# How far above the verify level does incremental programming with random steps end?

**Question.** I fine-tune a model HfO₂ memory cell upwards in conductance. Each pulse adds a random positive amount, with a mean of 0.5 µS. After each pulse I read the cell, and I stop at the first reading above the verify level. The cell starts many steps below that level.

By how much does the final conductance exceed the verify level on average, and how large is the variance of this overshoot? My guess for the mean was half a step, because the level should fall anywhere within the last step with equal probability. Is that right?

---

**Answer.** The guess misses one effect: a large step is more likely than a small one to be the step that crosses the level. For a step $x$ and an overshoot $O$, the limits for a distant start are

$$\langle O\rangle\to\frac{\langle x^2\rangle}{2\langle x\rangle},\qquad
\operatorname{Var}O\to\frac{\langle x^3\rangle}{3\langle x\rangle}-\left(\frac{\langle x^2\rangle}{2\langle x\rangle}\right)^2 .$$

Here is the derivation.

## Premises and notation

Let $G_0$ be the initial conductance, $G_v$ the verify level and $L=G_v-G_0>0$ the distance between them. After $n$ pulses the conductance is $G_0+S_n$, with

$$S_0=0,\qquad S_n=x_1+x_2+\dots+x_n .$$

I assume the following.

1. The steps $x_i$ are independent, positive and identically distributed. Their distribution does not change as the conductance rises.
2. The third moment $\langle x^3\rangle$ is finite. Since $x\le 1+x^3$ and $x^2\le 1+x^3$ for $x$ measured in any fixed unit, the first two moments are then finite too.
3. The distribution is non-lattice: there is no $d>0$ for which $x$ is a whole multiple of $d$ with probability 1.
4. Readings have no error, and the conductance does not change between pulses.

Programming stops at the first $n$ with $S_n>L$. Call this number $N$. By the strong law of large numbers $S_n/n\to\langle x\rangle>0$ with probability 1, so $N$ is finite with probability 1. The overshoot is

$$O=S_N-L .$$

"Far below" means the limit $L\to\infty$ with the step distribution held fixed.

## Step 1: sort the outcomes by the last value before crossing

The sums $S_n$ increase with $n$, so there is one index $n\ge0$ with $S_n\le L<S_{n+1}$. For $k=1$ or $2$ this gives

$$O^k=\sum_{n=0}^{\infty}(S_n+x_{n+1}-L)^k\;\mathbf 1[S_n\le L]\;\mathbf 1[x_{n+1}>L-S_n],$$

where $\mathbf 1[\cdot]$ is 1 if the condition holds and 0 otherwise. A single term of the sum is non-zero.

Now take the average. All terms are non-negative, so the average and the sum may be exchanged. The step $x_{n+1}$ is independent of $S_n$. If $S_n=s$, the remaining distance is $u=L-s$, and averaging over the next step gives

$$g_k(u)=\big\langle (x-u)^k\,\mathbf 1[x>u]\big\rangle .$$

Let $U(B)=\sum_{n\ge0}P(S_n\in B)$ be the expected number of values $S_n$ in a set $B$, with the starting value $S_0$ included. Then

$$\langle O^k\rangle=\int_{[0,L]}g_k(L-s)\,U(ds). \tag{1}$$

This holds for every $L>0$; no limit has been taken yet.

## Step 2: integrate the kernel

The integrand is non-negative, so the integral over $u$ and the average over $x$ may be exchanged:

$$\int_0^\infty g_k(u)\,du=\left\langle\int_0^x(x-u)^k\,du\right\rangle=\frac{\langle x^{k+1}\rangle}{k+1}. \tag{2}$$

For $k=1$ this is $\langle x^2\rangle/2$, and for $k=2$ it is $\langle x^3\rangle/3$. Both are finite by premise 2.

## Step 3: take the limit of a distant start

The key renewal theorem states that, for positive non-lattice steps of finite mean and a directly Riemann integrable function $g$,

$$\int_{[0,L]}g(L-s)\,U(ds)\;\longrightarrow\;\frac{1}{\langle x\rangle}\int_0^\infty g(u)\,du\qquad(L\to\infty). \tag{3}$$

The condition on $g$ must be checked for $g_k$. As $u$ grows, $(x-u)^k\,\mathbf 1[x>u]$ does not increase for any $x$, so $g_k$ does not increase either. It starts at the finite value $g_k(0)=\langle x^k\rangle$. Being monotone with a finite integral, it tends to zero.

Divide the half-line into cells of width $h$. The upper Riemann sum is finite, because

$$h\sum_{n=0}^\infty g_k(nh)\le h\,g_k(0)+\int_0^\infty g_k(u)\,du .$$

The upper sum minus the lower sum telescopes:

$$h\sum_{n=0}^\infty\big[g_k(nh)-g_k((n+1)h)\big]=h\,g_k(0)\;\longrightarrow\;0\qquad(h\to0).$$

This is direct Riemann integrability, so (3) applies to (1). With (2),

$$\langle O\rangle\to\frac{\langle x^2\rangle}{2\langle x\rangle},\qquad
\langle O^2\rangle\to\frac{\langle x^3\rangle}{3\langle x\rangle}. \tag{4}$$

Both limits are finite, so $\langle O^2\rangle-\langle O\rangle^2$ converges to the difference of the limits. That is the variance stated at the top.

## Why half a mean step is too small

Let $X=x_N$ be the step that crosses the level. The argument of Step 1 gives $\langle X\rangle$ if the kernel is replaced by $\langle x\,\mathbf 1[x>u]\rangle$. This kernel is also non-increasing and finite at $u=0$, and its integral over $u$ is $\langle x\cdot x\rangle=\langle x^2\rangle$. Hence

$$\langle X\rangle\to\frac{\langle x^2\rangle}{\langle x\rangle}.$$

The mean overshoot is half the mean *crossing* step, not half the mean of all steps. With the standard deviation $\sigma$ of $x$ and $c=\sigma/\langle x\rangle$,

$$\langle O\rangle\to\frac{\langle x\rangle}{2}\,(1+c^2). \tag{5}$$

A non-lattice step cannot be constant, so $c>0$ and the limit is larger than $\langle x\rangle/2$.

The non-lattice premise matters. If every step equals $d$ and $L=md+r$ with a whole number $m$ and $0\le r<d$, the overshoot is $d-r$. It repeats periodically as $L$ grows and has no limit.

## A step distribution with a formula at finite distance

To see how quickly the limit is reached, take the gamma density

$$p(x)=\frac{x}{\theta^2}\,e^{-x/\theta},\qquad \langle x^n\rangle=(n+1)!\,\theta^n .$$

It is non-lattice, and (4) gives

$$\langle O\rangle\to\tfrac32\theta,\qquad \langle O^2\rangle\to4\theta^2,\qquad \operatorname{Var}O\to\tfrac74\theta^2. \tag{6}$$

Such a step is the sum of two independent exponential parts, each of mean $\theta$. Placed end to end, the parts have end points that form a Poisson process of rate $1/\theta$. Let $M$ be the number of end points up to $L$. It is Poisson distributed with mean $\lambda=L/\theta$, so

$$P(M\text{ even})=e^{-\lambda}\cosh\lambda=\frac{1+q}{2},\qquad q=e^{-2L/\theta}.$$

- If $M$ is even, the level lies in the first part of the crossing step. The exponential law has no memory, so the rest of this part is again exponential with mean $\theta$, and a whole second part follows. The overshoot then has mean $2\theta$ and second moment $6\theta^2$.
- If $M$ is odd, the level lies in the second part. The overshoot has mean $\theta$ and second moment $2\theta^2$.

Weighting the two cases gives, for every $L>0$,

$$\langle O\rangle=\theta\,\frac{3+q}{2},\qquad
\langle O^2\rangle=\theta^2(4+2q),$$

$$\operatorname{Var}O=\theta^2\left(\frac74+\frac q2-\frac{q^2}{4}\right). \tag{7}$$

As $L\to\infty$, $q\to0$ and (7) becomes (6). This confirms the general result by a route that does not use the renewal theorem. The relative difference between the mean at distance $L$ and its limit is $q/3$.

## Numerical illustration: fine tuning of a model HfO₂ cell

Let the mean step be 0.5 µS, the initial conductance 46 µS and the verify level 50 µS. The distance is $L$ = 4 µS. The shape of the step distribution is an assumption of the model: I use the gamma density above. Its mean is $2\theta$, so $\theta$ = 0.250 µS.

| Quantity | Value |
|---|---|
| Half the mean step, $\langle x\rangle/2$ | 0.250 µS |
| Mean crossing step, $\langle x^2\rangle/\langle x\rangle$ | 0.750 µS |
| Mean overshoot, $\langle x^2\rangle/(2\langle x\rangle)$ | 0.375 µS |
| Variance of the overshoot | 0.109 µS² |
| Standard deviation of the overshoot | 0.331 µS |
| Mean final conductance | 50.375 µS |

The values use the limit of a distant start. At the distance chosen here, the relative correction to the mean is $q/3$ = 4.2 × 10⁻¹⁵, so the start is far enough below the level for every figure shown.

How far below the verify level must the cell start for the limit to be a good approximation? The plot shows the mean overshoot from (7) against the distance $L$, for gamma-distributed steps with the mean held at 0.5 µS. The curve falls towards the limit and is within 0.61 % of it at a distance of one mean step, but it stays above half the mean step throughout.

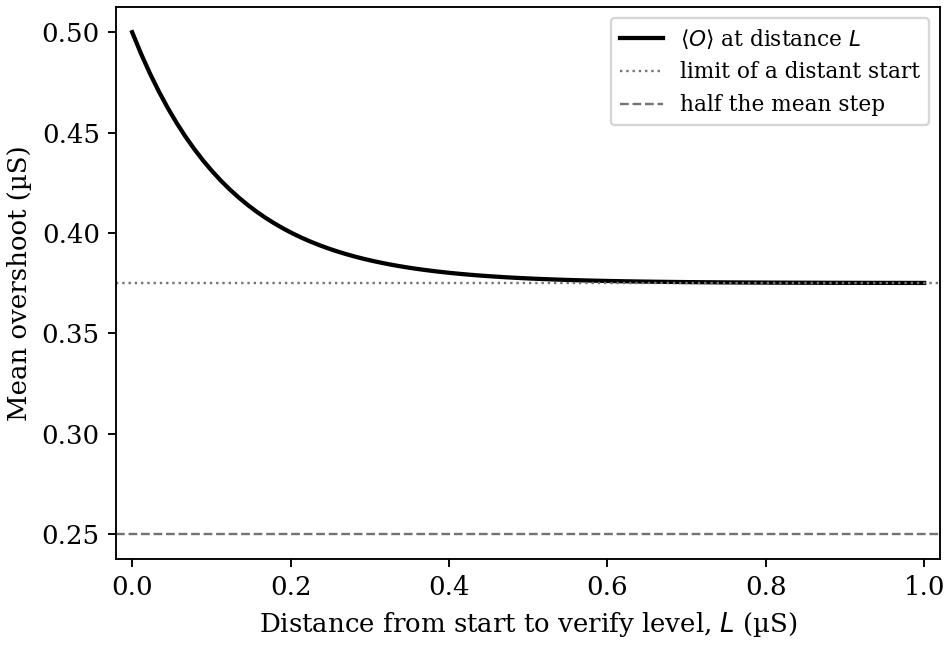

In this model the cell therefore ends on average 0.375 µS above the verify level, with a standard deviation of 0.331 µS. The guess of half a mean step would have given 0.250 µS.